\section*{Precision of a heater time constant identified with random excitation}

\textbf{Problem.} The heater power of a resist hotplate is moved at random about its operating value, and the plate temperature is read once per move. A first-order model is fitted to the record by least squares. Derive the large-sample variance of the fitted pole and the relative standard error of the thermal time constant. Find how this error depends on the length of the record, the size of the moves and the time for which each move is held, and evaluate it for a model plate.

\subsection*{1. Premises and conventions}

\textbf{P1 (plate).} The plate has one uniform temperature $\theta(t)$ and a constant heat capacity $C>0$. It loses heat through a constant conductance $G>0$ to surroundings at the fixed temperature $\theta_{\mathrm s}$. It receives the heater power $P(t)$ and a disturbance power $D(t)$, so that
\begin{equation}\label{eq:balance}
C\,\frac{d\theta}{dt}=P(t)+D(t)-G\,(\theta-\theta_{\mathrm s}).
\end{equation}
The operating temperature $\theta_0$ and the power $P_0=G(\theta_0-\theta_{\mathrm s})$ that sustains it are known and serve as origins; we write $y=\theta-\theta_0$. The fit makes no use of $\theta_{\mathrm s}$ and treats both $C$ and $G$ as unknown.

\textbf{P2 (moves).} Let $t_k=k\,\Delta t$ for integer $k$. During $t_k\le t<t_{k+1}$ the heater power is held at $P_0+u_k$. The moves $u_k$ are known, independent and identically distributed, with mean zero and variance $s_u^2>0$. They are drawn without reference to the temperature, so the loop is open.

\textbf{P3 (disturbance).} The temperature increments $e_k$ that $D$ produces in successive intervals, defined in \eqref{eq:coeff}, are independent and identically distributed, with mean zero and variance $s_e^2>0$. The sequence of the $e_k$ is independent of the sequence of the $u_k$. Neither sequence is required to be normally distributed.

\textbf{P4 (readings).} The values $y_k=y(t_k)$ are read without error. The random term $e_k$ is thus a change of the plate temperature itself.

\textbf{P5 (record).} The sequence $y_k$ is stationary with finite variance. The record consists of $y_0,\dots,y_N$ and $u_0,\dots,u_{N-1}$, and it lasts $T=N\Delta t$.

The symbol $\mathrm E$ denotes expectation, $\top$ transposition and a hat an estimate. Large-sample statements refer to $N\to\infty$ with the plate, $\Delta t$, $s_u$ and $s_e$ fixed. If $\sqrt N(\hat z-z)$ tends in distribution to a normal law $\mathcal N(0,V)$, we write $\operatorname{var}(\hat z)\simeq V/N$ and $\operatorname{sd}(\hat z)\simeq\sqrt{V/N}$. The sign $\simeq$ therefore marks the variance or standard deviation given by the limiting normal law.

\subsection*{2. The sampled model}

Subtract the steady balance $0=P_0-G(\theta_0-\theta_{\mathrm s})$ from \eqref{eq:balance} and divide by $C$. Within interval $k$,
\begin{equation}\label{eq:ode}
\frac{dy}{dt}=-\frac{y}{\tau}+\frac{u_k+D(t)}{C},\qquad \tau=\frac{C}{G}.
\end{equation}
This defines the time constant $\tau$. Multiplication by $\exp(t/\tau)$ collects the two terms in $y$ into the derivative of $y\exp(t/\tau)$. Integrating from $t_k$ to $t_{k+1}$ and dividing by $\exp(t_{k+1}/\tau)$ gives
\begin{equation}
y_{k+1}=\mathrm e^{-\Delta t/\tau}y_k+\frac1C\int_{t_k}^{t_{k+1}}\mathrm e^{-(t_{k+1}-t)/\tau}\,[u_k+D(t)]\,dt .
\end{equation}
By P2 the move is constant over the interval, and the exponential integrates to $\tau(1-\mathrm e^{-\Delta t/\tau})$. Since $\tau/C=1/G$,
\begin{equation}\label{eq:model}
y_{k+1}=a\,y_k+b\,u_k+e_k ,
\end{equation}
with
\begin{equation}\label{eq:coeff}
a=\mathrm e^{-\Delta t/\tau},\qquad b=\frac{1-a}{G},\qquad
e_k=\frac1C\int_{t_k}^{t_{k+1}}\mathrm e^{-(t_{k+1}-t)/\tau}D(t)\,dt .
\end{equation}
No expansion in $\Delta t$ has been made. Because $\Delta t$ and $\tau$ are positive, the pole $a$ lies in $0<a<1$.

\subsection*{3. Stationary moments}

Put $w_k=bu_k+e_k$. By P2 and P3 the $w_k$ are independent, with mean zero and variance $b^2s_u^2+s_e^2$; the cross term vanishes because $u_k$ and $e_k$ are independent and have mean zero. Applying \eqref{eq:model} $m$ times in succession gives
\begin{equation}
y_k=a^m y_{k-m}+\sum_{j=0}^{m-1}a^j\,w_{k-1-j}.
\end{equation}
The first term has mean square $a^{2m}\,\mathrm E[y_k^2]$ by P5, and this tends to zero as $m\to\infty$. Hence
\begin{equation}\label{eq:series}
y_k=\sum_{j=0}^{\infty}a^j\,w_{k-1-j}.
\end{equation}

Two facts follow. First, $y_k$ is built from moves and disturbances with indices below $k$, so it is independent of $u_k$ and of $e_k$. Second, $y_k$ has mean zero, and the variances of the independent terms in \eqref{eq:series} add to a geometric series:
\begin{equation}\label{eq:vary}
\sigma_y^2=\mathrm E[y_k^2]=(b^2s_u^2+s_e^2)\sum_{j=0}^\infty a^{2j}=\frac{b^2s_u^2+s_e^2}{1-a^2}.
\end{equation}

Collect the two regressors in the column $\varphi_k=(y_k,u_k)^\top$. The first fact gives $\mathrm E[y_ku_k]=0$, so their moment matrix is diagonal:
\begin{equation}\label{eq:M}
M=\mathrm E[\varphi_k\varphi_k^\top]=\begin{pmatrix}\sigma_y^2&0\\0&s_u^2\end{pmatrix}.
\end{equation}
Both diagonal entries are positive, and $M$ is invertible.

\subsection*{4. The least-squares estimate and its error}

With the parameter column $p=(a,b)^\top$, equation \eqref{eq:model} reads $y_{k+1}=\varphi_k^\top p+e_k$. The least-squares estimate $\hat p=(\hat a,\hat b)^\top$ minimises, over all trial columns $p'$, the sum
\begin{equation}
J(p')=\sum_{k=0}^{N-1}\bigl(y_{k+1}-\varphi_k^\top p'\bigr)^2 .
\end{equation}
Setting the gradient to zero gives the normal equations
\begin{equation}\label{eq:normal}
M_N\,\hat p=\frac1N\sum_{k=0}^{N-1}\varphi_k\,y_{k+1},\qquad
M_N=\frac1N\sum_{k=0}^{N-1}\varphi_k\varphi_k^\top .
\end{equation}
The Hessian of $J$ is $2NM_N$. When $M_N$ is positive definite, the solution is therefore unique and is the minimum.

Insert the model for $y_{k+1}$ in \eqref{eq:normal}. The right side becomes $M_Np+g_N$, and so
\begin{equation}\label{eq:error}
\hat p-p=M_N^{-1}g_N,\qquad g_N=\frac1N\sum_{k=0}^{N-1}\varphi_k\,e_k .
\end{equation}
The matrix $M_N$ is itself random, and it contains earlier disturbances through the $y_k$. We therefore find the limits of the two factors separately and then join them.

\subsection*{5. Large-sample variance of the pole}

\textbf{Step 1: the matrix.} The pairs $(u_k,e_k)$ form an independent, identically distributed sequence. By \eqref{eq:series}, the triple $(y_k,u_k,e_k)$ is one fixed function of that sequence shifted by $k$, and it is therefore stationary and ergodic. Birkhoff's ergodic theorem states that the time average of a stationary ergodic sequence with finite mean absolute value converges almost surely to its expectation. The products of two members of the triple meet this condition by the Cauchy--Schwarz inequality. Thus, almost surely,
\begin{equation}\label{eq:lln}
M_N\to M,\qquad g_N\to\mathrm E[\varphi_k]\,\mathrm E[e_k]=0 .
\end{equation}
It follows that $M_N$ is positive definite for all sufficiently large $N$ and that $M_N^{-1}\to M^{-1}$. By \eqref{eq:error}, $\hat p\to p$: the estimate is consistent.

\textbf{Step 2: the covariance of $g_N$.} Let $\mathcal F_k$ be the information contained in all $u_j$ with $j\le k$ and all $e_j$ with $j<k$. It fixes $\varphi_k$, while $e_k$ is independent of it. The terms $\xi_k=\varphi_ke_k$ therefore satisfy
\begin{equation}\label{eq:mds}
\mathrm E[\xi_k\mid\mathcal F_k]=0,\qquad
\mathrm E[\xi_k\xi_k^\top\mid\mathcal F_k]=s_e^2\,\varphi_k\varphi_k^\top .
\end{equation}
For $j<k$ the term $\xi_j$ is also fixed by $\mathcal F_k$. Together with the first relation, this makes the $\xi_k$ a sequence of martingale differences. Conditioning on $\mathcal F_k$ and then averaging gives $\mathrm E[\xi_k\xi_j^\top]=0$ for $j<k$, and transposition gives the same for $j>k$. Averaging the second relation gives $\mathrm E[\xi_k\xi_k^\top]=s_e^2M$. In the double sum for the covariance of $g_N$ the $N$ diagonal terms remain, so for every $N$
\begin{equation}\label{eq:covg}
\mathrm E[g_Ng_N^\top]=\frac{s_e^2}{N}\,M .
\end{equation}

\textbf{Step 3: the limiting law.} The central limit theorem of Billingsley and Ibragimov applies to stationary ergodic martingale differences with finite variance. Steps 1 and 2 establish these conditions for every fixed linear combination of the two components of $\xi_k$. By the Cram\'er--Wold theorem, convergence of all such combinations implies convergence of the vector:
\begin{equation}
\sqrt N\,g_N\ \xrightarrow{\ d\ }\ \mathcal N(0,\,s_e^2M).
\end{equation}

\textbf{Step 4: joining the factors.} Slutsky's theorem allows a factor that converges in probability to a constant to be replaced by that constant in a limit in distribution. Applied to \eqref{eq:error}, it shows that $\sqrt N(\hat p-p)$ has a normal limit with covariance $M^{-1}(s_e^2M)M^{-1}$, that is,
\begin{equation}\label{eq:clt}
\sqrt N\,(\hat p-p)\ \xrightarrow{\ d\ }\ \mathcal N(0,\,s_e^2M^{-1}).
\end{equation}
Since $M$ is diagonal, the errors of $\hat a$ and $\hat b$ are uncorrelated in this limit, and $\operatorname{var}(\hat b)\simeq s_e^2/(Ns_u^2)$. The first diagonal entry, with \eqref{eq:vary}, gives the first result:
\begin{equation}\label{eq:vara}
\boxed{\ \operatorname{var}(\hat a)\simeq\frac{s_e^2}{N\sigma_y^2}
=\frac{s_e^2\,(1-a^2)}{N\,(b^2s_u^2+s_e^2)}\ }
\end{equation}

Define the excitation ratio $\rho$ and the temperature variance $\sigma_d^2$ due to the disturbance alone by
\begin{equation}\label{eq:rho}
\rho=\frac{b^2s_u^2}{s_e^2},\qquad \sigma_d^2=\frac{s_e^2}{1-a^2},\qquad\text{so that}\qquad 1+\rho=\frac{\sigma_y^2}{\sigma_d^2}.
\end{equation}
Then $\operatorname{var}(\hat a)\simeq(1-a^2)/[N(1+\rho)]$. As $\rho\to0$ this tends to the finite value $(1-a^2)/N$, because the disturbance also displaces the temperature and so reveals its decay. The moves divide that variance by $1+\rho$.

\subsection*{6. From the pole to the time constant}

Inverting the first relation in \eqref{eq:coeff} gives the estimate
\begin{equation}\label{eq:tauhat}
\hat\tau=f(\hat a),\qquad f(a)=-\frac{\Delta t}{\ln a}.
\end{equation}
It is defined for $0<\hat a<1$. By consistency the probability of this event tends to one, so the value assigned to $\hat\tau$ outside it does not affect the limiting law. Differentiating and using $\ln a=-\Delta t/\tau$,
\begin{equation}\label{eq:slope}
f'(a)=\frac{\Delta t}{a\,(\ln a)^2}=\frac{\tau^2}{a\,\Delta t}.
\end{equation}
The slope is positive: a pole estimated too high gives a time constant estimated too long.

By the mean value theorem, $\hat\tau-\tau=f'(\tilde a)(\hat a-a)$ for some $\tilde a$ between $\hat a$ and $a$. Since $\hat a\to a$ and $f'$ is continuous, $f'(\tilde a)\to f'(a)$. A second use of Slutsky's theorem shows that $\sqrt N(\hat\tau-\tau)$ has a normal limit with mean zero, and that $\operatorname{sd}(\hat\tau)\simeq f'(a)\operatorname{sd}(\hat a)$. Dividing by $\tau$ and inserting \eqref{eq:vara} gives the second result:
\begin{equation}\label{eq:eps}
\boxed{\ \frac{\operatorname{sd}(\hat\tau)}{\tau}\simeq\frac{\tau\,\operatorname{sd}(\hat a)}{a\,\Delta t}
\simeq\varepsilon,\qquad
\varepsilon=\frac{\tau}{a\,\Delta t}\sqrt{\frac{1-a^2}{N\,(1+\rho)}}\ }
\end{equation}
We call $\varepsilon$ the relative standard error of the time constant. Equations \eqref{eq:vara} and \eqref{eq:eps} hold under P1--P5 in the large-sample sense of Section 1.

The error can be estimated from the record itself. The residual of step $k$ is $e_k-\varphi_k^\top(\hat p-p)$. Squaring, averaging and using \eqref{eq:error},
\begin{equation}\label{eq:resid}
\hat s_e^2=\frac{J(\hat p)}{N}=\frac1N\sum_{k=0}^{N-1}e_k^2-g_N^\top M_N^{-1}g_N .
\end{equation}
The first term tends to $s_e^2$ by the ergodic theorem, and the second tends to zero by \eqref{eq:lln}. Hence the quantity
\begin{equation}
\hat\varepsilon=\frac{\hat\tau}{\hat a\,\Delta t}\sqrt{\frac{\hat s_e^2\,(M_N^{-1})_{11}}{N}}
\end{equation}
satisfies $\hat\varepsilon/\varepsilon\to1$. The interval $\hat\tau(1\pm z\hat\varepsilon)$ then covers $\tau$ with a probability that tends to $\operatorname{erf}(z/\sqrt2)$, the probability that a standard normal variable lies between $-z$ and $z$.

\subsection*{7. Record length, move size and hold time}

Write $x=\Delta t/\tau$, so that $a=\mathrm e^{-x}$ and $(1-a^2)/a^2=\mathrm e^{2x}-1$. Squaring \eqref{eq:eps} and using $N=T/(x\tau)$,
\begin{equation}\label{eq:epsx}
\varepsilon^2=\frac{\mathrm e^{2x}-1}{N x^2(1+\rho)}
=\frac{\tau}{T}\,\frac{\mathrm e^{2x}-1}{x}\,\frac{1}{1+\rho}.
\end{equation}
A target $\varepsilon\le\varepsilon_*$ at a given hold time can be solved for the number of moves or for their size. The two equivalent conditions are
\begin{equation}\label{eq:design}
N\ge\frac{\mathrm e^{2x}-1}{x^2\varepsilon_*^2(1+\rho)},\qquad
s_u^2\ge\frac{s_e^2}{b^2}\left[\frac{\mathrm e^{2x}-1}{Nx^2\varepsilon_*^2}-1\right].
\end{equation}

To compare different hold times we need the dependence of $s_e$ on $\Delta t$, which requires one more premise. The temperature is still read once per move.

\textbf{P6 (white disturbance power).} $D(t)$ is Gaussian white noise, independent of the moves, with mean zero and $\mathrm E[D(t)D(t')]=q\,\delta(t-t')$ for a constant $q>0$.

Integrals of this noise over disjoint intervals are independent, so P3 holds for every $\Delta t$. From \eqref{eq:coeff},
\begin{equation}
s_e^2=\frac{q}{C^2}\int_0^{\Delta t}\mathrm e^{-2t/\tau}dt=\frac{q\tau}{2C^2}\,(1-a^2).
\end{equation}
Thus $\sigma_d^2=q\tau/(2C^2)$ does not depend on the hold time. With $b=(1-a)/G$ and $(1-a)/(1+a)=\tanh(x/2)$, the excitation ratio becomes
\begin{equation}\label{eq:rho0}
\rho=\rho_0\tanh\frac x2,\qquad \rho_0=\frac{s_u^2}{G^2\sigma_d^2}.
\end{equation}

\textbf{Prescribed temperature spread.} Let $\sigma_y>\sigma_d$ and $T$ be fixed. By \eqref{eq:rho} the last factor in \eqref{eq:epsx} is then the constant $\sigma_d^2/\sigma_y^2$. The middle factor has the series $\sum_{n\ge0}2^{n+1}x^n/(n+1)!$, whose coefficients are positive, so it increases with $x$ from the limit $2$ at $x=0$. Therefore
\begin{equation}\label{eq:bound}
\varepsilon>\sqrt{\frac{2\tau}{T}}\;\frac{\sigma_d}{\sigma_y}.
\end{equation}
The bound is approached as the hold time shrinks. By \eqref{eq:rho0} the moves must then have the variance $s_u^2=G^2(\sigma_y^2-\sigma_d^2)\coth(x/2)$, which grows without limit. At a fixed duration and spread, more frequent moves and readings cannot bring the error below \eqref{eq:bound}.

\textbf{Prescribed move size.} Let $s_u$, and hence $\rho_0$, be fixed together with $T$. Since $(\mathrm e^{2x}-1)/\tanh(x/2)=(\mathrm e^x+1)^2$, equation \eqref{eq:epsx} becomes
\begin{equation}\label{eq:fixedu}
\varepsilon^2=\frac{\tau}{T\rho_0}\,\frac{(\mathrm e^x+1)^2}{x}\,\frac{\rho}{1+\rho}.
\end{equation}
In the limit of strong excitation, $\rho_0\to\infty$ at fixed $x$, the last factor tends to one. The middle factor has the logarithmic derivative $2/(1+\mathrm e^{-x})-1/x$, which increases steadily from $-\infty$ to $2$. It therefore has a single minimum, at the root of
\begin{equation}\label{eq:xopt}
2x_*=1+\mathrm e^{-x_*},\qquad x_*=0.739.
\end{equation}
In this limit the best hold time is $x_*\tau$.

\subsection*{8. Numerical illustration: a model resist hotplate}

Take a plate with the assumed heat capacity $C=300$~J/K and the assumed conductance $G=5$~W/K. Its disturbance obeys P6 and has the assumed size $s_e=0.02$~K at the hold time $\Delta t=5$~s. All results below belong to this model.

The plate runs $90$~K above its surroundings, so $P_0=450$~W. Each move is $+U$ or $-U$ with equal probability, where $U=10$~W. The moves then have mean zero and $s_u=U$, and the heater power stays positive. The record has $N=720$ moves and lasts $T=3600$~s.

\textbf{Sampled model.} Equations \eqref{eq:ode} and \eqref{eq:coeff} give
\begin{equation}
\tau=60\ \mathrm s,\qquad a=0.9200,\qquad b=0.0160\ \mathrm{K/W}.
\end{equation}
One move changes the next reading by $bU=0.160$~K in magnitude, so $\rho=63.9$. The temperature has the standard deviation $\sigma_y=0.411$~K, against $\sigma_d=0.051$~K from the disturbance alone.

\textbf{Precision.} Equation \eqref{eq:vara} gives $\operatorname{sd}(\hat a)\simeq0.00181$. The factor that converts this into a relative error of the time constant is $\tau/(a\,\Delta t)=13.0$, and \eqref{eq:eps} yields
\begin{equation}
\varepsilon=2.36\,\%,\qquad \operatorname{sd}(\hat\tau)\simeq1.42\ \mathrm s .
\end{equation}
A probability of $95\,\%$ corresponds to $z=1.96$. Under the limiting normal law, $\hat\tau$ lies within $2.78$~s of $\tau$ with that probability. In the limit of vanishing moves the same record length would give $\varepsilon=19.0\,\%$, so the moves reduce the error by the factor $\sqrt{1+\rho}=8.06$. The bound \eqref{eq:bound} for this duration and temperature spread is $2.27\,\%$.

\textbf{Reaching a target.} For $\varepsilon_*=1\,\%$, the first condition in \eqref{eq:design} requires at least $4023$ moves of the present size, a record of $20115$~s. If the record length is kept instead, the second condition requires moves of at least $23.8$~W, which raise the temperature spread to $0.972$~K.

\textbf{Changing the hold time.} Equation \eqref{eq:xopt} gives $x_*\tau=44.3$~s. Choose $\Delta t=45$~s, with the original $U$ and $T$. The record then has $80$ moves, and \eqref{eq:rho0} gives $\rho=550$. By \eqref{eq:fixedu} the relative standard error of the time constant falls from $2.36\,\%$ to $1.18\,\%$, while the temperature spread rises from $0.411$~K to $1.20$~K.

The figure compares the error \eqref{eq:fixedu} for three move sizes with its limit for vanishing moves, as a function of the hold time, for the same plate with $\sigma_d=0.051$~K and $T=3600$~s. With vanishing moves $\varepsilon$ only grows with $\Delta t$, whereas each of the three move sizes gives a broad minimum. For $U=10$~W this minimum lies practically at the strong-excitation value $x_*\tau=44.3$~s; for smaller moves it is higher and shifts to slightly shorter hold times.

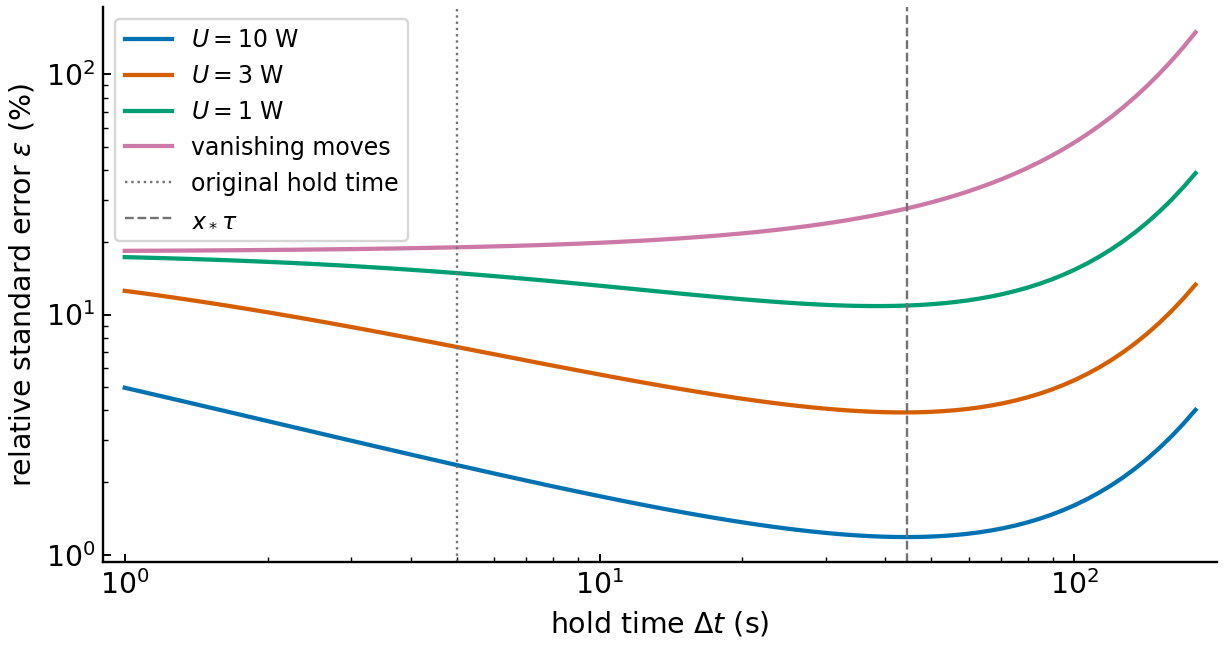

